# Optimal level probability in fixed-effort depth splitting

## 1. The quantity and the rules of the run

I want the small probability $P$ that a boron ion travelling along a channel in crystalline silicon reaches a deep target plane, given that it has already crossed a reference plane at the top of the channelling tail. Depth $z$ is counted from the reference plane and $z_t$ is the depth of the target.

I divide the interval from $0$ to $z_t$ by planes into $m$ levels. A trial in level $i$ starts from an entry state, meaning the position, direction and energy of an ion that has just crossed the plane at the top of that level. The trial succeeds if the ion crosses the next plane. It fails if the ion comes to rest or leaves the crystal without doing so. On success, the state at the first crossing is stored as a possible entry state for level $i+1$.

Fixed effort means that I run the same number $n$ of trials in every level, however many succeeded in the level above. The $n$ entry states are drawn at random, with replacement, from the stored successes. In the first level they come from the ions crossing the reference plane.

My premises are these.

1. **Equal success probability.** From every entry state of every level, a trial succeeds with the same probability $p$, where $0<p<1$.
2. **Fresh randomness.** Each trial draws its own thermal displacements of the silicon atoms, independently of all other trials. Two copies of one entry state therefore continue independently.
3. **Equal cost.** Each trial costs the same amount $c$, whatever its level, its outcome and the value of $p$.
4. **Many trials.** The total number of trials $N=nm$ is large enough for the leading term of the variance in $1/N$ to be used. Section 3 gives bounds on what this leaves out.

Since the target is reached by passing all levels in turn,
$$P=p^m .$$
I write
$$x=-\ln p>0,\qquad L=-\ln P=mx .$$
All logarithms are natural. Fixing $P$ fixes $L$, so choosing $p$ is the same as choosing $m=L/x$.

## 2. Exact variance of the estimator

Let $K_i$ be the number of successes in level $i$. My estimator is
$$\hat P=\prod_{i=1}^{m}\frac{K_i}{n}.$$

**Independence of the levels.** Suppose everything that happened in levels $1,\dots,i-1$ is known, and at least one ion survived. The $n$ trials of level $i$ then succeed independently, each with probability $p$, by premises 1 and 2. So $K_i$ is binomial with parameters $n$ and $p$, and this law does not depend on the history.

If no ion survives some level, there are no entry states for the next one. I then fill the remaining levels with dummy trials that succeed with probability $p$, and I charge them at the same cost. The estimate is unchanged, because it already contains a factor zero. With this convention the $K_i$ are mutually independent binomial variables in every run, and each run is charged for exactly $nm$ trials.

**Mean.** Since $\mathrm E[K_i/n]=p$, independence gives
$$\mathrm E[\hat P]=p^m=P,$$
so the estimator is unbiased.

**Second moment.** A binomial variable has variance $np(1-p)$. Hence
$$\mathrm E\!\left[\left(\frac{K_i}{n}\right)^2\right]=p^2+\frac{p(1-p)}{n}
=p^2\left(1+\frac{1-p}{np}\right).$$
Multiplying the $m$ independent factors and dividing by $P^2=p^{2m}$, I get the relative variance
$$V=\frac{\mathrm{Var}(\hat P)}{P^2}=\left(1+\frac{1-p}{np}\right)^m-1 .$$
This holds for every $n\ge1$.

## 3. Leading variance times cost

Let $a=(1-p)/(np)$. Bernoulli's inequality gives $(1+a)^m\ge 1+ma$, and $1+a\le e^a$ gives $(1+a)^m\le e^{ma}$. Therefore
$$ma\le V\le e^{ma}-1 .$$
Let $u=ma$. As $u\to0$ the ratio of the upper bound to the lower one, $(e^u-1)/u$, tends to 1. The leading relative variance is thus
$$V\simeq ma=\frac{m(1-p)}{np}.$$

The cost of the run is $C=cnm$. In the product with the variance, $n$ cancels:
$$VC\simeq c\,m^2\,\frac{1-p}{p}.$$
One factor $m$ comes from adding the variances of the levels, the other from paying for each level. Now I insert $m=\ln P/\ln p$:
$$\boxed{\,VC\simeq c\,(\ln P)^2\,\frac{1-p}{p(\ln p)^2}\,}$$

In terms of $x$, with $(1-p)/p=e^x-1$, this reads
$$VC\simeq c\,L^2F(x),\qquad F(x)=\frac{e^x-1}{x^2}.$$
The probability $P$ enters through the prefactor $L^2$ alone. As long as $m$ is treated as continuous, the best $p$ is therefore the same for every $P$.

The same expression gives $u=L^2F(x)/N$. At fixed $P$ and $p$, premise 4 thus means $N\gg L^2F(x)$.

**Why equal levels are a sensible choice.** Suppose the levels had different probabilities $p_i$ with $\prod_i p_i=P$, at the same $m$ and $n$. The leading variance would be
$$V\simeq\frac1n\sum_{i=1}^m\left(\frac1{p_i}-1\right).$$
By the inequality of arithmetic and geometric means, $\sum_i 1/p_i\ge mP^{-1/m}$, with equality when all $p_i$ are equal. At given $m$ and $n$, equal levels therefore minimise the leading variance at the same cost.

## 4. The minimum

I differentiate the logarithm $\ln F=\ln(e^x-1)-2\ln x$:
$$\frac{F'(x)}{F(x)}=\frac{e^x}{e^x-1}-\frac2x=\frac{1}{x}\left[h(x)-2\right],
\qquad h(x)=\frac{x}{1-e^{-x}} .$$
The sign of $F'$ is the sign of $h-2$. The derivative of $h$ is
$$h'(x)=\frac{1-e^{-x}-xe^{-x}}{(1-e^{-x})^2}
=\frac{e^{-x}\,(e^x-1-x)}{(1-e^{-x})^2}>0,$$
because $e^x>1+x$ for $x>0$. So $h$ increases strictly. It starts from $h\to1$ as $x\to0$ and grows without bound as $x\to\infty$. It therefore takes the value 2 at exactly one point $x_*>0$.

To the left of $x_*$ the function $F$ falls, and to the right it rises. The point $x_*$ is the global minimum, and it satisfies
$$x_*=2\left(1-e^{-x_*}\right).$$
Since $x_*=-\ln p_*$ and $e^{-x_*}=p_*$, this is
$$\boxed{\,\ln p_*=-2(1-p_*)\,}$$

The equation also has the root $p=1$. It corresponds to $x=0$, where $F$ diverges as $1/x$, so it is not a minimum.

**Closed form.** Exponentiating gives $p_*=e^{-2}e^{2p_*}$, or
$$(-2p_*)\,e^{-2p_*}=-2e^{-2}.$$
This has the form $We^W=-2e^{-2}$ with $W=-2p_*$. The branch $W_{-1}$ returns $W=-2$, which is the root $p=1$. The principal branch $W_0$ returns the other root:
$$p_*=-\tfrac12W_0\!\left(-2e^{-2}\right).$$
Its value is $p_*=$ 0.2032, with $x_*=$ 1.594.

**Value at the minimum.** From $e^{x_*}-1=(1-p_*)/p_*$ and $x_*=2(1-p_*)$,
$$F(x_*)=\frac{1-p_*}{p_*}\cdot\frac{1}{4(1-p_*)^2}=\frac{1}{4p_*(1-p_*)} .$$
This equals 1.544. The smallest leading product of variance and cost is therefore
$$(VC)_{\min}\simeq\frac{c\,(\ln P)^2}{4p_*(1-p_*)} .$$
With the best levels the effort for a given relative error grows as $(\ln P)^2$. For a single level, $m=1$, the same product is $c(1-P)/P$, which grows as $1/P$ when $P\to0$.

The minimum in $p$ is broad: halving $p_*$ raises the leading product of variance and cost by only 9.5 percent, and doubling it by 17 percent. The curve is this product divided by $c(\ln P)^2$, plotted against $p$ for a fixed cost $c$ per trial and with $m$ treated as continuous; in this form it is the same for every $P$.

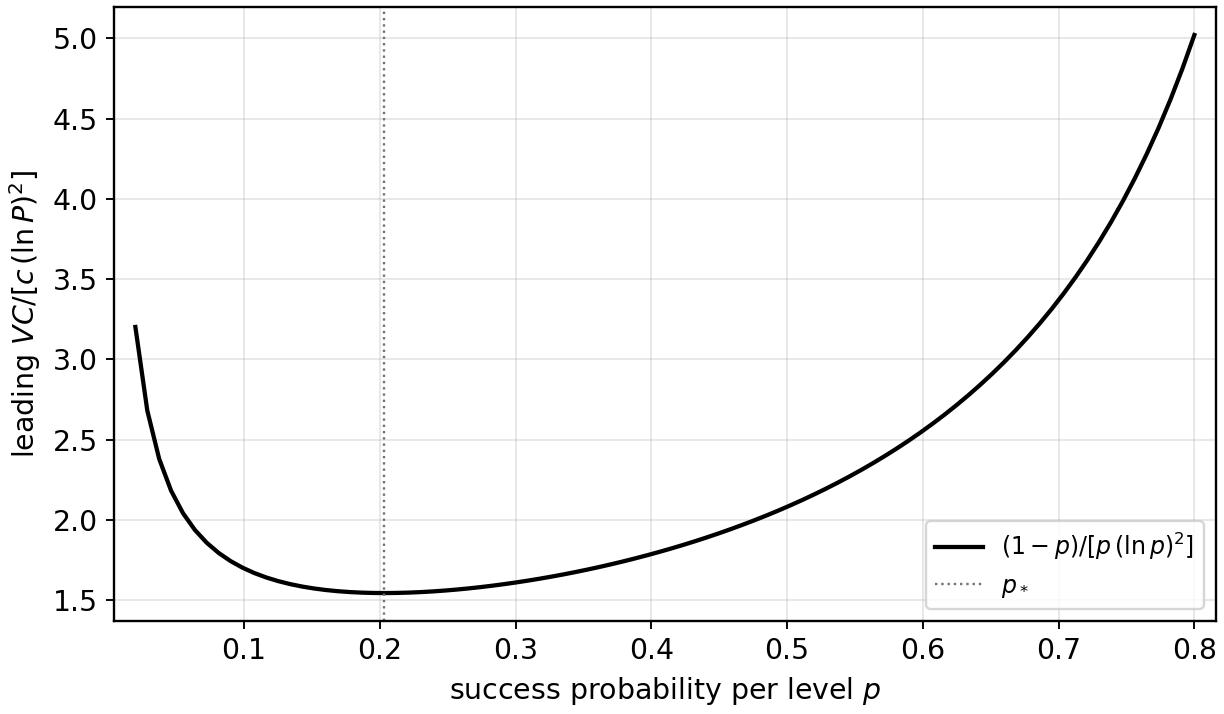

## 5. Whole numbers of levels

The number of levels is an integer, while $m_*=L/x_*$ in general is not. I define
$$g(m)=L^2F(L/m)=m^2\left(P^{-1/m}-1\right),$$
so that $VC\simeq c\,g(m)$. As $m$ grows, $x=L/m$ falls. The result of Section 4 then says that $g$ falls for $m<m_*$ and rises for $m>m_*$. Two cases follow.

- If $P\le p_*$, then $m_*\ge1$, and the best integer is one of the two neighbours of $m_*$, or $m_*$ itself if it is an integer.
- If $P>p_*$, then $m_*<1$, and the best choice is $m=1$, with no splitting.

I can also find the price of rounding. Let $m\ge1$ be the integer nearest to $m_*$. Then
$$\frac{|x-x_*|}{x_*}=\frac{|m_*-m|}{m}\le\frac1{2m}.$$
For the curvature at the minimum I use $F'(x_*)=0$ and $h(x_*)=2$, which give $F''(x_*)/F(x_*)=h'(x_*)/x_*$. With $1-e^{-x_*}=x_*/2$ the derivative becomes
$$h'(x_*)=\frac{x_*/2-x_*(1-x_*/2)}{x_*^2/4}=\frac{2(x_*-1)}{x_*}.$$
Hence
$$\frac{F''(x_*)}{F(x_*)}=\frac{2(x_*-1)}{x_*^2},$$
and to second order in the displacement
$$\frac{F(x)}{F(x_*)}-1\simeq(x_*-1)\left(\frac{x-x_*}{x_*}\right)^2 .$$
With the bound on the displacement, the rounding penalty is at most $(x_*-1)/(4m^2)$ at this order. As $P\to0$, $m_*$ grows without bound and the penalty vanishes. This is the sense in which $p_*$ is the optimum for rare events: an integer number of levels can then bring $p$ as close to $p_*$ as I like.

## 6. What the equal-cost premise decides

I now test premise 3 on a tail in which the cost can be worked out. Let $Z$ be the greatest depth an ion reaches, and suppose that from every entry state the chance of advancing a further distance $\Delta$ is
$$\Pr(Z>z+\Delta\mid Z>z)=e^{-\Delta/\lambda},$$
with a constant decay length $\lambda$. A level of thickness $\Delta$ then has $p=e^{-\Delta/\lambda}$, so that $x=\Delta/\lambda$. Premise 1 holds if the planes are equally spaced.

The mean advance in one trial, cut off at the next plane, is
$$\int_0^\Delta \frac{y}{\lambda}e^{-y/\lambda}\,dy+\Delta e^{-\Delta/\lambda}
=\lambda\left(1-e^{-x}\right).$$
The integral counts the ions that stop inside the level. The second term counts those that cross it.

Let a trial cost a fixed amount $c_0$ for its start, plus a part proportional to its advance, with mean $c_1(1-e^{-x})$. With the mean cost of the run in place of $C$, the product to be minimised is $L^2G(x)$, where
$$G(x)=F(x)\left[c_0+c_1(1-e^{-x})\right].$$
Its logarithmic derivative is
$$\frac{G'(x)}{G(x)}=\frac1x\left[h(x)-2+\frac{c_1xe^{-x}}{c_0+c_1(1-e^{-x})}\right].$$

For $c_1=0$ this is the case solved above. For $c_0>0$ and $c_1>0$ the last term is positive. At $x_*$ and everywhere beyond it $h\ge2$, so $G$ rises there. Since $G$ also diverges as $x\to0$, its minimum lies at some $x<x_*$, which means $p>p_*$. A cost that grows with the advance thus asks for more closely spaced planes.

In the opposite limit, $c_0=0$, I use $(e^x-1)(1-e^{-x})=4\sinh^2(x/2)$ and find
$$G(x)=c_1\left[\frac{\sinh(x/2)}{x/2}\right]^2 .$$
The power series of $\sinh(y)/y$ has positive coefficients, so $G$ increases with $x$. Its lower limit $c_1$ is approached as $x\to0$, and there is no optimum at finite spacing. The value $p_*$ therefore belongs to a fixed charge per trial.

## 7. Illustration: a boron channelling tail with a rare target

I take the exponential tail of Section 6 as a model of boron in channelled silicon, with an assumed decay length $\lambda=$ 50 nm and a fixed charge per trial, $c_1=0$. The target is reached with probability $P=$ 10⁻⁵, and I ask for a relative standard deviation $\delta$ of at most 5 percent.

**Depth and number of levels.** Here $L=-\ln P=$ 11.51. The target plane lies $z_t=\lambda L=$ 576 nm below the reference plane. The continuous optimum is $m_*=L/x_*=$ 7.22, so the candidates are $m=$ 7 and $m=$ 8.

**Number of trials.** I need not use the leading variance here, because the exact one can be solved for $n$. The condition $V\le\delta^2$ gives
$$n\ge\frac{P^{-1/m}-1}{(1+\delta^2)^{1/m}-1},$$
and I round up to the next integer. The two candidates and the single level compare as follows.

| $m$ | $p=P^{1/m}$ | spacing $\lambda L/m$ (nm) | $g(m)$ | trials per level $n$ | total $N=nm$ |
|---|---|---|---|---|---|
| 1 | 10⁻⁵ | 576 | 99999 | 4.00 × 10⁷ | 4.00 × 10⁷ |
| 7 | 0.1931 | 82.2 | 204.79 | 11716 | 82012 |
| 8 | 0.2371 | 72.0 | 205.89 | 10306 | 82448 |

The lower value of $g$ belongs to $m=$ 7, and the exact count of trials gives the same order between the two candidates. I therefore place the planes 82.2 nm apart and run 11716 trials in each level.

**Checks.** The continuous minimum is $L^2F(x_*)=$ 204.67. Rounding to an integer number of levels costs 0.060 percent more than this, and the second-order formula of Section 5 gives 0.061 percent. With the chosen $n$, the exact relative standard deviation is 5.000 percent.

**Gain.** A single level needs 488 times as many trials for the same relative error. At equal cost per trial this is also the ratio of the computing costs. In this model, 7 levels with a success probability of 0.193 each, close to the optimum $p_*=$ 0.203, determine the rare tail probability with 82012 trials in all.